\section*{Line-end shortening in the Gaussian blur model}

A dark line that prints at its drawn width does not print at its drawn length. Its sides are blurred in one direction, whereas its end loses darkness in two. The derivation below turns this difference into a formula for the retreat of the end, under a dose that holds the width at size.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The mask carries one opaque line on a clear field. The line fills the region $|x|<w/2$, $y<0$. Its drawn end lies at $y=0$, and its other end is infinitely far away.
\item The exposure in the resist is the open-field dose $E_0$ times the clear-field pattern of the mask (1 where clear, 0 where opaque), convolved with the normalized Gaussian
\begin{equation}
K(x,y)=\frac{1}{2\pi s^2}\,\exp\!\left(-\frac{x^2+y^2}{2s^2}\right),
\label{eq:kernel}
\end{equation}
where $s>0$ is the standard deviation along each axis.
\item The resist is positive and has a sharp threshold: it remains where the exposure is below $E_{\mathrm{th}}$ and is removed where the exposure is above it.
\item The dose $E_0$ is set so that, far from the end, the printed line has the width $w$.
\end{enumerate}

The retreat $d$ is the distance from the drawn end to the outermost point of the printed line, counted positive when the printed line is shorter. The standard normal distribution function is
\begin{equation}
\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-t^2/2}\,dt
=\frac12\left[1+\operatorname{erf}\!\left(\frac{z}{\sqrt2}\right)\right],
\label{eq:phi}
\end{equation}
and $G$ is its inverse, so that $G(\Phi(z))=z$. Because $\Phi$ increases strictly from 0 to 1, $G$ is defined and strictly increasing on the interval from 0 to 1. The symmetry $\Phi(-z)=1-\Phi(z)$ gives
\begin{equation}
\Phi(b)-\Phi(-b)=\operatorname{erf}\!\left(\frac{b}{\sqrt2}\right).
\label{eq:sym}
\end{equation}

\subsection*{Step 1: the blurred image}

Let $D(x,y)$ be the convolution of $K$ with the opaque pattern, which is 1 on the line and 0 elsewhere. The clear and opaque patterns add up to 1, and $K$ integrates to 1. The exposure is therefore
\begin{equation}
E(x,y)=E_0\,[1-D(x,y)].
\label{eq:exposure}
\end{equation}
Both the kernel and the opaque region separate into a factor in $x$ and a factor in $y$, so the double integral is a product:
\begin{equation}
D(x,y)=\int_{-w/2}^{w/2}\frac{e^{-(x-x')^2/(2s^2)}}{s\sqrt{2\pi}}\,dx'
\int_{-\infty}^{0}\frac{e^{-(y-y')^2/(2s^2)}}{s\sqrt{2\pi}}\,dy'.
\end{equation}
The substitutions $t=(x'-x)/s$ and $t=(y'-y)/s$ turn the two integrals into values of $\Phi$:
\begin{equation}
D(x,y)=g(x)\,\Phi\!\left(-\frac{y}{s}\right),\qquad
g(x)=\Phi\!\left(\frac{x+w/2}{s}\right)-\Phi\!\left(\frac{x-w/2}{s}\right).
\label{eq:D}
\end{equation}
The factor $g$ describes the cross-section of the line. The second factor describes the end: it tends to 1 deep inside the line, equals $1/2$ at the drawn end and tends to 0 far outside.

The derivative of $g$ is
\begin{equation}
g'(x)=-\frac{2}{s\sqrt{2\pi}}\,
\exp\!\left(-\frac{x^2+w^2/4}{2s^2}\right)\sinh\!\left(\frac{xw}{2s^2}\right).
\label{eq:gprime}
\end{equation}
It is negative for $x>0$. Since $g$ is even, it has its maximum at $x=0$ and falls strictly on both sides.

\subsection*{Step 2: the dose that holds the width}

By \eqref{eq:exposure}, resist remains where $E_0(1-D)<E_{\mathrm{th}}$, that is, where
\begin{equation}
D(x,y)>\tau,\qquad \tau=1-\frac{E_{\mathrm{th}}}{E_0}.
\label{eq:tau}
\end{equation}
Far from the end, as $y\to-\infty$, $D$ tends to $g(x)$. Because $g$ is even and falls strictly with $|x|$, the printed edges lie at $x=\pm w/2$ precisely when $\tau=g(w/2)$. With $\Phi(0)=1/2$ this condition reads
\begin{equation}
\tau=\Phi\!\left(\frac{w}{s}\right)-\frac12
=\frac12\operatorname{erf}\!\left(\frac{w}{s\sqrt2}\right).
\label{eq:size}
\end{equation}
The corresponding dose is
\begin{equation}
\frac{E_0}{E_{\mathrm{th}}}=\frac{1}{1-\tau}.
\label{eq:dose}
\end{equation}
Since $0<\tau<1/2$, this dose lies between one and two times the threshold.

\subsection*{Step 3: the outermost printed point}

The same dose exposes the end. In a column at fixed $x$, resist remains where
\begin{equation}
\Phi\!\left(-\frac{y}{s}\right)>\frac{\tau}{g(x)}.
\end{equation}
The left side is below 1, so the column contains resist only if $g(x)>\tau$, which means $|x|<w/2$. Applying the increasing function $G$ to both sides gives $y<y_c(x)$ with
\begin{equation}
y_c(x)=-s\,G\!\left[\frac{\tau}{g(x)}\right].
\label{eq:contour}
\end{equation}
This is the contour of the printed end. A larger $g(x)$ makes the argument of $G$ smaller and $y_c$ larger. The outermost point therefore lies where $g$ is largest, on the axis $x=0$. From \eqref{eq:sym} with $b=w/(2s)$,
\begin{equation}
g(0)=\operatorname{erf}\!\left(\frac{w}{2s\sqrt2}\right).
\label{eq:center}
\end{equation}
The retreat is $d=-y_c(0)$. Inserting \eqref{eq:size} and \eqref{eq:center} into \eqref{eq:contour} yields the result:
\begin{equation}
\boxed{\,d=s\,G\!\left[
\frac{\operatorname{erf}\!\left(\dfrac{w}{s\sqrt2}\right)}
{2\operatorname{erf}\!\left(\dfrac{w}{2s\sqrt2}\right)}
\right]\,}
\label{eq:result}
\end{equation}

\subsection*{Step 4: sign and dependence on blur}

Set $u=w/(2s\sqrt2)$ and call the argument of $G$
\begin{equation}
q(u)=\frac{\operatorname{erf}(2u)}{2\operatorname{erf}(u)}.
\end{equation}
For $u>0$ the error function is strictly increasing, so $\operatorname{erf}(2u)>\operatorname{erf}(u)$ and $q>1/2$. It is also strictly concave there and vanishes at 0, so $\operatorname{erf}(2u)<2\operatorname{erf}(u)$ and $q<1$. Hence $G(q)$ exists and is positive: the end retreats for every positive $w$ and $s$.

The logarithmic derivative of $q$ shows how the retreat depends on blur:
\begin{equation}
\frac{q'(u)}{q(u)}=\frac{H(2u)-H(u)}{u},\qquad
H(u)=\frac{2u\,e^{-u^2}}{\sqrt\pi\,\operatorname{erf}(u)}.
\label{eq:logder}
\end{equation}
Writing the error function as an integral over the fixed interval from 0 to 1 gives
\begin{equation}
\frac{1}{H(u)}=\int_0^1 e^{u^2(1-t^2)}\,dt.
\label{eq:H}
\end{equation}
The integrand grows with $u$ for every $t<1$, so $H$ decreases and $q'(u)<0$. At fixed width, a larger blur lowers $u$ and raises $q$. Both factors in $d=s\,G(q)$ then grow, so the retreat increases strictly with blur.

The limits follow from $q\to1/2$ for $u\to\infty$ and $q\to1$ for $u\to0$. At fixed width, $d$ tends to 0 as $s\to0$ and grows without bound as $s\to\infty$.

The retreat $d$ from \eqref{eq:result} is plotted against the blur $s$ for lines of drawn width $w=60$, 90 and 120 nm, with the dose set at every point to hold the width. Each curve rises with blur, and at equal blur the narrower line retreats further.

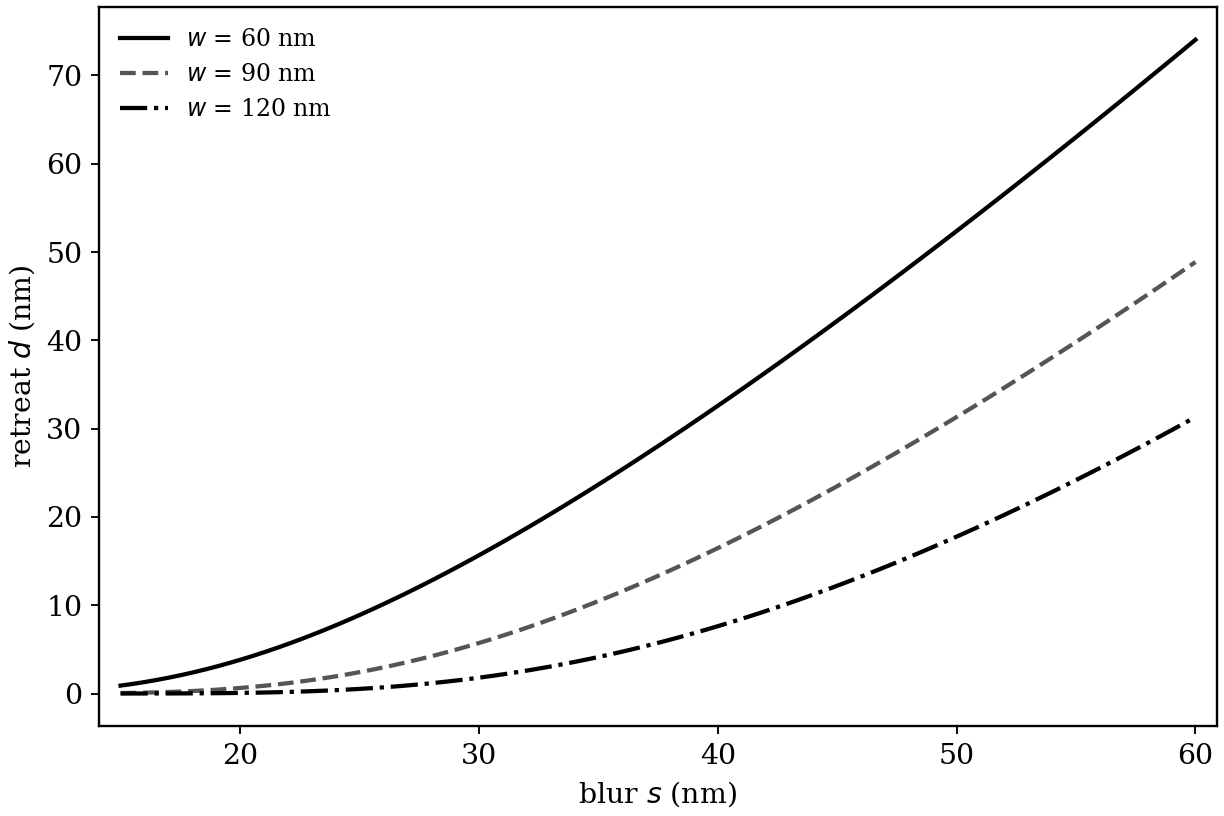

\subsection*{Step 5: response to a dose error}

The retreat in \eqref{eq:result} belongs to the dose that holds the width. Suppose that the dose then changes by a small fraction $\varepsilon$. From \eqref{eq:tau}, $\tau$ changes by $(1-\tau)\varepsilon$ to first order. A side edge obeys $g(x)=\tau$, and \eqref{eq:gprime} at $x=w/2$ gives
\begin{equation}
g'(w/2)=-\frac{1-e^{-w^2/(2s^2)}}{s\sqrt{2\pi}}.
\end{equation}
Each side edge therefore moves inward by $r_{\mathrm{side}}\,\varepsilon$, where
\begin{equation}
r_{\mathrm{side}}=\frac{s\sqrt{2\pi}\,(1-\tau)}{1-e^{-w^2/(2s^2)}}.
\label{eq:rside}
\end{equation}
The end obeys $g(0)\,\Phi(d/s)=\tau$. Differentiating this with respect to $d$ gives the slope $g(0)\,e^{-d^2/(2s^2)}/(s\sqrt{2\pi})$. The end therefore retreats further by $r_{\mathrm{end}}\,\varepsilon$, where
\begin{equation}
r_{\mathrm{end}}=\frac{s\sqrt{2\pi}\,(1-\tau)\,e^{d^2/(2s^2)}}{g(0)}.
\label{eq:rend}
\end{equation}

\subsection*{Numerical illustration: a gate line in dry ArF exposure}

Take a gate line of drawn width $w=90$ nm and an assumed total blur of $s=40$ nm. The numbers that follow are those of this model system. The scaled width is
\begin{equation}
u=\frac{w}{2s\sqrt2}=0.7955.
\end{equation}
The darkness at the side edge and on the axis, both far from the end, is
\begin{equation}
\tau=\tfrac12\operatorname{erf}(2u)=0.4878,\qquad
g(0)=\operatorname{erf}(u)=0.7394.
\end{equation}
By \eqref{eq:dose}, the width prints at size for an open-field dose of $1.95$ times the threshold. The argument of $G$ and its value are
\begin{equation}
q=\frac{\tau}{g(0)}=0.6597,\qquad G(q)=0.4116,
\end{equation}
and the retreat is
\begin{equation}
d=s\,G(q)=16.5\ \mathrm{nm}.
\end{equation}

For a dose 1 percent too high, \eqref{eq:rside} and \eqref{eq:rend} give to first order an inward shift of $0.558$ nm for each side edge and a further retreat of $0.756$ nm for the end. In this example the end responds more strongly to dose than a side edge does, by a factor of $1.35$.

The retreat can be compensated on the mask. Moving the drawn end outward shifts the whole image by the same distance, because the line has no other end within reach of the blur. An extension of $16.5$ nm at unchanged dose therefore places the outermost printed point at the intended position $y=0$, while the width far from the end remains $90$ nm.